# Where electroneutrality gives way at the limiting current

## 1. The cell and its premises

A thin-layer cell plates a silver contact from AgNO₃ at $c_0$ = 0.1 mM (1 mM = 1 mol m⁻³) and 298 K. The cathode lies at $x=0$ and the silver anode at $x=2L$, with a gap $2L$ = 0.1 mm. The model is one-dimensional, steady and free of convection. The salt is fully dissociated, the ions are ideal, and Ag⁺ alone reacts.

Let $\varphi$ be the potential in units of $RT/F$, $g=d\varphi/dx$, and $J>0$ the Ag⁺ flux toward the cathode. Nitrate has no net flux, so

$$c_+'+c_+g=\frac JD,\qquad c_-'-c_-g=0,\qquad g'=-\frac{c_+-c_-}{2c_0\lambda^2},$$

$$\lambda^2=\frac{\varepsilon_r\varepsilon_0RT}{2F^2c_0}.$$

Here $D$ is the Ag⁺ diffusivity and $\lambda$ the Debye length at $c_0$.

**Predict:** what is the neutral profile at the limit?

Setting $c_+=c_-=c$ and adding the flux equations gives $2c'=J/D$, a straight line. Conservation of nitrate fixes its mean at $c_0$, so $c(L)=c_0$ at the midplane. The diffusion-layer thickness is therefore $L$, half the gap. The line reaches zero at the cathode when

$$J_{\lim}=\frac{2Dc_0}{L},\qquad i_{\lim}=\frac{2FDc_0}{L}.$$

## 2. Dimensions first, then a balance

At the limit $J/D=2c_0/L$, so $D$ drops out of the profile. Two lengths remain, and dimensional analysis gives a charge-layer thickness $\delta=L\,f(\lambda/L)$. It leaves $f$ open.

**Predict:** where does the local Debye length equal the distance from the cathode?

With $c=c_0x/L$, the local Debye length is $\lambda\sqrt{L/x}$. Setting it equal to $x$ gives

$$\boxed{\delta=\lambda^{2/3}L^{1/3}}$$

The full equations confirm this. Let $j=J/J_{\lim}$. Adding the flux equations, inserting Poisson's equation and integrating once gives

$$c_++c_-=\frac{2c_0j}{L}(x-x_1)+c_0\lambda^2g^2,$$

where $x_1$ is the integration constant: the point where the neutral line extrapolates to zero. Subtracting the flux equations then yields

$$\lambda^2g''=\tfrac12\lambda^2g^3+\frac jL\left[(x-x_1)g-1\right].$$

Put $x-x_1=\delta_jX$ and $g=G/\delta_j$, with $\delta_j=(\lambda^2L/j)^{1/3}$. Every parameter disappears:

$$G''=\tfrac12G^3+XG-1.$$

At $j=1$, $\delta_j=\delta$. The fraction of ionic charge left uncompensated is

$$\rho=\frac{c_+-c_-}{c_++c_-}=\frac{-G'}{X+G^2/2}.$$

We take the smooth solution that tends to $1/X$ on the neutral side and to $\sqrt{-2X}$ on the charged side. This is a premise about the cathode's surface concentration: no separate wall double layer is added. The anode double layer is also left out.

## 3. Far from the cathode: large $X$

**Predict:** does the charge fraction decay exponentially or as a power?

Insert $G=1/X+a/X^4$. The terms of order $X^{-3}$ require $2=\tfrac12+a$, so $a=3/2$. Hence

$$\rho=\frac1{X^3}\left(1+\frac{11}{2X^3}+\dots\right).$$

It is a power law. At $j=1$, with $x_1=0$:

| $x/\delta$ | leading $\rho$ | with first correction |
|---|---|---|
| 3 | 0.0370 | 0.0446 |
| 5 | 0.00800 | 0.00835 |
| 10 | 0.00100 | 0.00101 |

Neutrality is the large-$X$ limit, and its expansion loses its ordering at $X$ of order one.

## 4. Current below the limit

For $j<1$ the neutral line gives $x_1=-L(1-j)/j$. The leading charge fraction at the cathode is then

$$\rho_0=\left(\frac{\lambda}{L}\right)^2\frac{j^2}{(1-j)^3}.$$

For small current, $\rho_0=(\lambda/L)^2j^2(1+3j+\dots)$.

**Predict:** how close to the limit must the current come before neutrality fails?

Setting $\rho_0=1$ in this leading estimate defines the crossover:

$$1-j=\frac{\delta}{L}\left(1-\frac{2\delta}{3L}+\dots\right),\qquad \frac{\delta}{L}=\left(\frac{\lambda}{L}\right)^{2/3}.$$

The relative width of the current window and the relative thickness of the layer share the same leading scale.

## 5. Voltage across the charged layer

Now let $x_1\gg\delta_j$, and write $Y=-X$. Let $v$ be the potential drop from the cathode to $x_1$, in units of $RT/F$.

**Predict:** which terms balance when $G$ is large?

The balance $\tfrac12G^3=YG$ gives $\sqrt{2Y}$. Adding $b/Y$ and collecting terms of order one gives $3b-b-1=0$, so

$$G=\sqrt{2Y}+\frac1{2Y}+\dots$$

On this side $\rho\to1$: the layer holds cations, with nitrate absent at leading order. Integrating the field from $Y=0$ to $Y_1=x_1/\delta_j$ gives

$$v=\frac{2\sqrt2}{3}Y_1^{3/2}+\frac12\ln Y_1+O(1).$$

Nitrate now occupies $x_1<x<2L$. Its conservation gives

$$j=\left(1-\frac{x_1}{2L}\right)^{-2},$$

to leading order when $\delta_j\ll 2L-x_1$.

**Moderate voltage.** Define $Y_0=(9v^2/8)^{1/3}$ and $s_0=Y_0\delta/L$. For $Y_0\gg1$ and $s_0\ll1$,

$$x_1=Y_0\delta\left[1-\frac{s_0}{3}-\frac{\ln Y_0}{3v}+\dots\right],\qquad j=1+s_0+\dots$$

The first correction comes from the rise in current, the second from the logarithm. The uncomputed constant in $v$ adds a relative term of order $1/v$. The layer thus grows as $v^{2/3}$, departing from thickness $\delta$ near $Y_0=1$, or $v=2\sqrt2/3$.

**Large voltage.** Write $s=x_1/L$. The leading voltage relation is

$$v=\frac{2\sqrt2}{3}\frac L\lambda\frac{s^{3/2}}{1-s/2}.$$

As $s\to2$, it gives

$$j\to\frac{9}{64}\left(\frac{\lambda v}{L}\right)^2.$$

This is the Mott–Gurney law for a gap $2L$ and mobility $DF/(RT)$. Extrapolated down to $j=1$, it places the crossover at $v=8L/(3\lambda)$.

The scaled voltage $\lambda v/L$ is varied in the plot, which compares $j$ from the leading voltage relation with its moderate-voltage and Mott–Gurney forms; in this scaling no other parameter has to be fixed. The leading relation passes gradually from one form to the other and lies above both. At the extrapolated crossover it already gives $j$ = 5.4, so that voltage marks the middle of a broad transition, not the point where the current first exceeds its neutral limit.

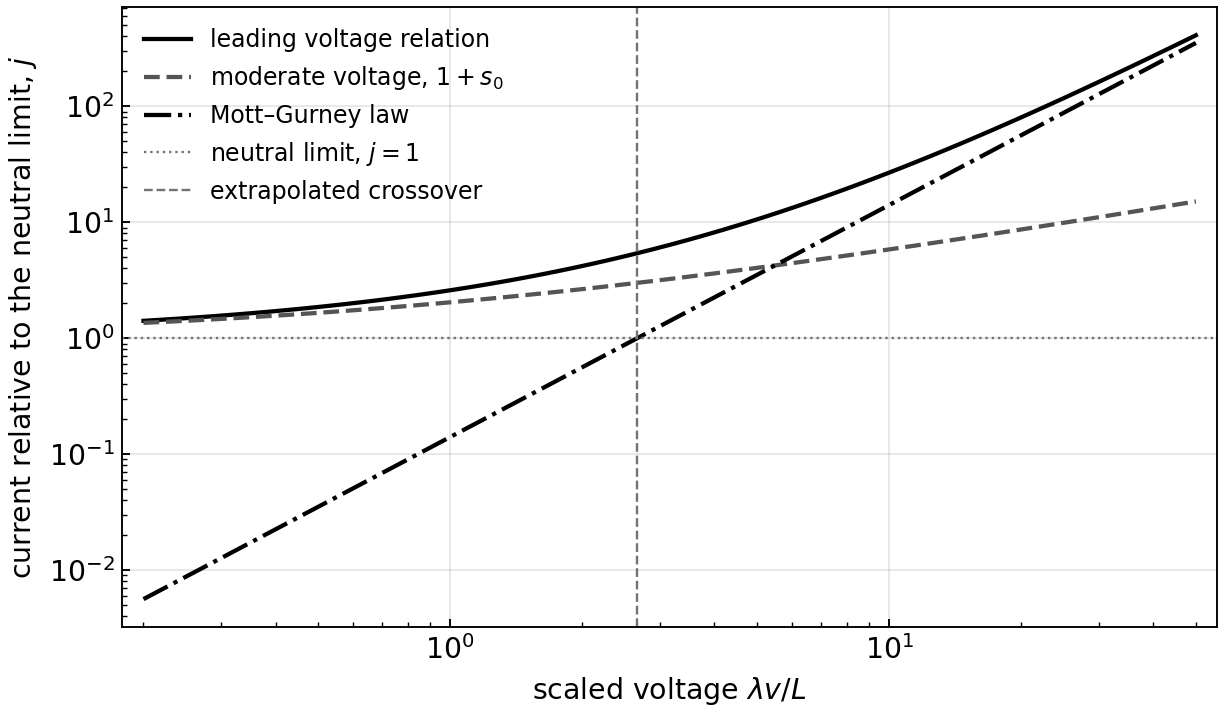

## 6. Concentration and gap

Since $\lambda\propto c_0^{-1/2}$,

$$\delta\propto c_0^{-1/3}L^{1/3},\qquad \frac{\delta}{L}\propto c_0^{-1/3}L^{-2/3}.$$

**Predict:** what does an eightfold dilution do to $\delta$?

It doubles $\delta$. The thin-layer picture needs $\lambda\ll L$. Its crossover, $\lambda=L$, lies at

$$c_*=c_0\left(\frac\lambda L\right)^2=\frac{\varepsilon_r\varepsilon_0RT}{2F^2L^2}.$$

In the opposite regime, $\lambda\gg L$, consider a uniform cation excess $Kc_0$ with $K$ fixed. Poisson's equation adds $Kx(2L-x)/(4\lambda^2)$ to the linear potential. The midplane correction is $KL^2/(4\lambda^2)$, which vanishes as $L/\lambda\to0$. The field is then set by the electrodes.

## 7. Numbers for the silver cell

Take an assumed relative permittivity $\varepsilon_r$ = 80 and an assumed diffusivity $D$ = 1.5 × 10⁻⁹ m² s⁻¹. For the voltage regime, let the charged layer carry 0.5 V. The results below belong to this model.

| Quantity | Value |
|---|---|
| Debye length $\lambda$ | 30.7 nm |
| Layer scale $\delta$ | 361 nm |
| $\delta/L$ | 0.00722 |
| Limiting current density | 0.579 A m⁻² |
| Crossover value of $1-j$ | 0.00719 |
| Voltage where the layer starts to grow | 24.2 mV |
| Leading $x_1$ at the chosen voltage | 2720 nm |
| Leading current excess, $s_0$ | 5.44 % |
| Current correction to $x_1$ | −1.81 % |
| Logarithmic correction to $x_1$ | −3.46 % |
| Mott–Gurney crossover voltage | 112 V |
| Crossover concentration $c_*$ | 3.77 × 10⁻⁸ mM |

**Last prediction:** if the gap is made eight times wider at fixed $c_0$, what happens to $\delta$ and to $1-j$ at the crossover?

The thickness $\delta$ doubles, while the leading value of $1-j$ falls by a factor of 4. The charged layer becomes thicker in absolute terms and thinner relative to the cell.